## How the programming staircase responds to a change in a charge-trap cell

A model charge-trap cell has a nitride layer 3 nm thick that captures a fraction $\eta=$ 0.2 of the injected electrons. It is programmed by gate pulses of equal duration $t_p$, each higher than the last by $\Delta$. **What happens to the threshold voltage $V_T$, and to its slope against gate voltage $V_G$, when one condition is changed?**

The slope is the ratio of the increments of $V_T$ and $V_G$ from one pulse to the next. Injection is laterally uniform, trapped charge stays in place, and $J$ denotes the magnitude of the injected electron current density.

### The result to be used

Let the trapped electrons form a sheet of charge $-Q$ per area at a fixed centroid, and let $C$ be the capacitance per area between gate and centroid. The sheet raises the threshold by $Q/C$. With $C_a$ the capacitance per area between channel and centroid, and $D$ the displacement in the tunnel oxide, directed towards the channel, the voltage across the stack is

$$V=\frac{D}{C_a}+\frac{D+Q}{C},\qquad\text{so}\qquad D=\frac{V-Q/C}{1/C_a+1/C}.$$

With channel potential and work-function offsets held constant, $D$, and with it the tunnel current, depends on the overdrive $u=V_G-V_T$ alone. During a pulse,

$$\frac{dV_T}{dt}=\frac{\eta}{C}J(u),\qquad \frac{du}{dt}=-\frac{\eta}{C}J(u).$$

Suppose that $J$ is continuous and positive for all real $u$, and rises strictly from zero as $u\to-\infty$ to infinity as $u\to\infty$. The staircase repeats itself if the overdrive falls by exactly $\Delta$ in each pulse, from $x^*+\Delta$ to $x^*$:

$$\int_{x^*}^{x^*+\Delta}\frac{C\,du}{\eta J(u)}=t_p .$$

The left side decreases strictly from infinity to zero as $x^*$ rises, so there is one solution for every $\eta>0$. If a pulse ends above $x^*$, the next one carries more current than the repeating pulse at each instant. The overdrive then falls by more than $\Delta$, yet stays above $x^*$ because trajectories cannot cross. Below $x^*$ the argument reverses. The end-of-pulse overdrive therefore converges to $x^*$, and $V_T=V_G-x^*$ has slope 1 whatever the value of $\eta$.

For the size of the effects, take

$$J=J_r\,e^{(u-u_r)/v_0},$$

with assumed values $J_r=$ 0.1 A/cm² at $u_r=$ 12 V, and $v_0=$ 0.5 V.

### Prediction by reasoning

With constant $\eta$, each settled pulse must trap the charge $C\Delta$. This requirement fixes the sign of the first four responses.

1. **Capture fraction halved, to 0.1.** Twice the charge must be injected per pulse. Raising the overdrive by $v_0\ln2$ doubles the current throughout the pulse. Thus $V_T$ is lower by $v_0\ln2$ at the same $V_G$, and the slope stays 1.

2. **Pulse duration raised from 0.01 to 0.1 ms.** The same charge can now be injected by a tenth of the current. The overdrive falls by $v_0\ln10$, so $V_T$ is higher by that amount. The slope stays 1.

3. **Step halved, from 0.5 to 0.25 V, at unchanged duration.** An extra pulse is inserted before each old one, so $V_T$ rises at equal $V_G$. Had the extra pulse used the full voltage of the old one, it would have doubled the duration, worth $v_0\ln2$. It comes half an old step lower, so the gain is smaller than $v_0\ln2$. The slope stays 1, while the gain in $V_T$ per pulse halves.

4. **Centroid moved from mid-nitride to the interface with the blocking oxide.** The layers are unchanged, so the same overdrive gives the same tunnel current. But $C$ increases to $C'$, and more charge is needed for each volt of threshold shift. $V_T$ falls by $v_0\ln(C'/C)$, with slope 1.

5. **Capture no longer constant: $\eta(V_T)=\eta_0e^{-V_T/w}$, with $\eta_0=$ 0.2 and an assumed $w=$ 2 V.** Each rise in $V_T$ now weakens capture. The overdrive must grow to compensate, and $V_T$ falls behind $V_G$. Equal increments require $\eta J$ to repeat from pulse to pulse, hence
$$\frac{\Delta V_G-\Delta V_T}{v_0}-\frac{\Delta V_T}{w}=0,\qquad \frac{\Delta V_T}{\Delta V_G}=\frac{w}{w+v_0}<1.$$

The first four changes displace the line. The fifth removes a premise of the unit slope and tilts it.

### Calculation

For constant $\eta$, multiplying the rate equation by $e^{V_T/v_0}/v_0$ makes it integrable. Pulse $n$, at gate voltage $V_n$, gives

$$e^{V_{T,n}/v_0}=e^{V_{T,n-1}/v_0}+A\,e^{(V_n-u_r)/v_0},\qquad A=\frac{\eta J_rt_p}{Cv_0}.$$

Inserting $V_{T,n}=V_n-x^*$ and $V_n-V_{n-1}=\Delta$ yields

$$x^*=u_r+v_0\ln\frac{Cv_0\left(1-e^{-\Delta/v_0}\right)}{\eta J_rt_p}.$$

The factor $1/\eta$ inside the logarithm shows that, compared with full capture, the settled line is delayed along the gate-voltage axis by $v_0\ln(1/\eta)=$ 0.805 V.

For the reference cell, assume a blocking oxide of 8 nm and relative permittivities of 4 for the oxide and 7 for the nitride. With the centroid at mid-nitride,

$$\frac1C=\frac{1}{\varepsilon_0}\left(\frac{t_b}{\varepsilon_{ox}}+\frac{t_n}{2\varepsilon_n}\right),$$

where $t_b$ and $t_n$ are the blocking-oxide and nitride thicknesses. This gives $C=$ 4.00 × 10⁻⁷ F/cm² and $x^*=$ 11.8 V. The injected charge per settled pulse is $C\Delta/\eta=$ 1.00 × 10⁻⁶ C/cm²; halving $\eta$ doubles it.

For the halved step, the ratio of the two step factors in $x^*$ is

$$\frac{1-e^{-\Delta/v_0}}{1-e^{-\Delta/(2v_0)}}=1+e^{-\Delta/(2v_0)},$$

so $V_T$ rises by $v_0\ln\left(1+e^{-\Delta/(2v_0)}\right)$, which is indeed less than $v_0\ln2$.

For the falling capture fraction, define $1/s=1/v_0+1/w$. The corresponding recursion is

$$e^{V_{T,n}/s}=e^{V_{T,n-1}/s}+\frac{\eta_0J_rt_p}{Cs}\,e^{(V_n-u_r)/v_0}.$$

Its settled solution is

$$V_{T,n}=s\left[\frac{V_n-x^*}{v_0}+\ln\frac{v_0}{s}\right],$$

with $x^*$ taken from the reference cell. The slope is $s/v_0=w/(w+v_0)$, as predicted.

The table follows from summing the recursions pulse by pulse. Each staircase starts at $V_T=0$ with a first pulse of 10 V and ends at $V_G=$ 17.5 V. The slope is taken over the last two pulses, and the shift is relative to the reference cell at the same final gate voltage.

| Condition | Slope | Final $V_T$ (V) | Shift (V) |
|---|---:|---:|---:|
| Reference | 1.000 | 5.730 | 0 |
| Capture fraction halved | 1.000 | 5.383 | -0.347 |
| Pulse ten times longer | 1.000 | 6.881 | 1.151 |
| Step halved | 1.000 | 5.967 | 0.237 |
| Centroid at blocking oxide | 1.000 | 5.679 | -0.051 |
| Capture falling with $V_T$ | 0.800 | 4.673 | -1.057 |

The signs agree with the reasoning in all five cases. A low but constant capture fraction costs gate voltage and injected charge, but no slope. In this model, a slope below 1 arises when the capture fraction itself falls as the threshold rises.

Three of the curves run parallel once the staircase has settled, while the one for capture falling with $V_T$ drops steadily further behind the reference. Each curve smoothly joins the values of $V_T$ at the ends of the pulses, plotted against gate voltage for a fixed step of 0.5 V, a first pulse of 10 V and a start at $V_T=0$. The pulse duration is 0.01 ms except on the curve for longer pulses, where it is 0.1 ms.

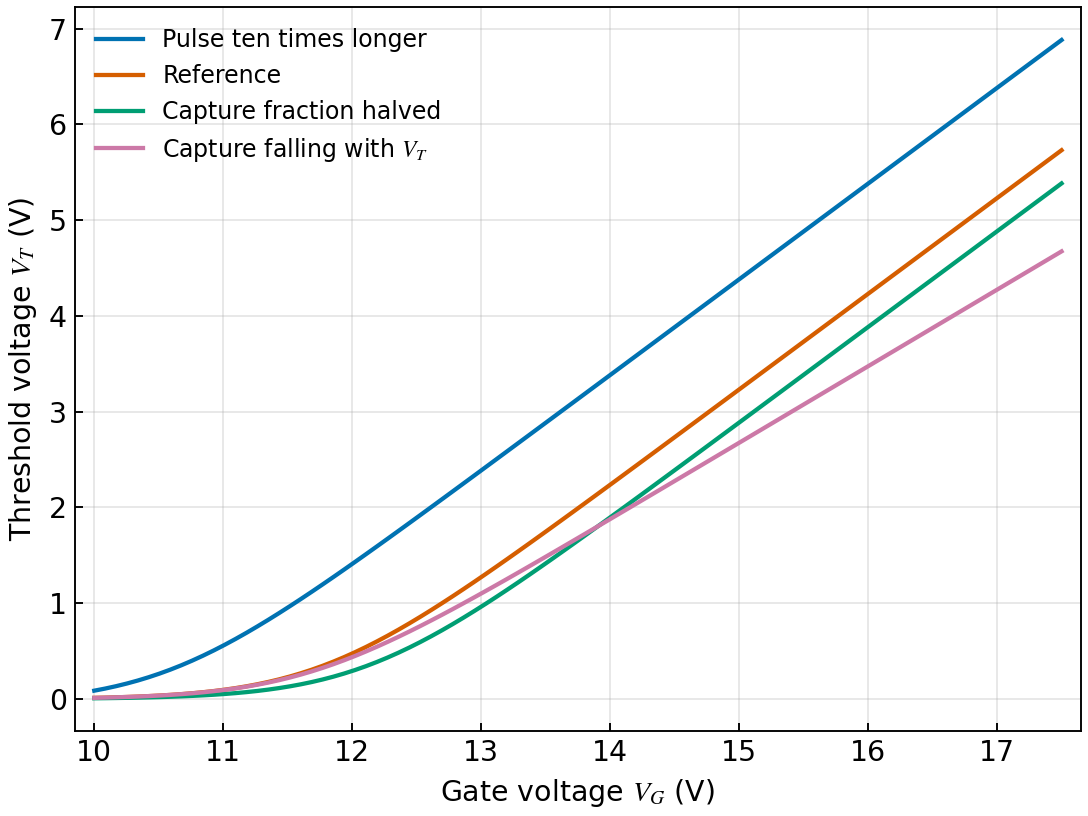

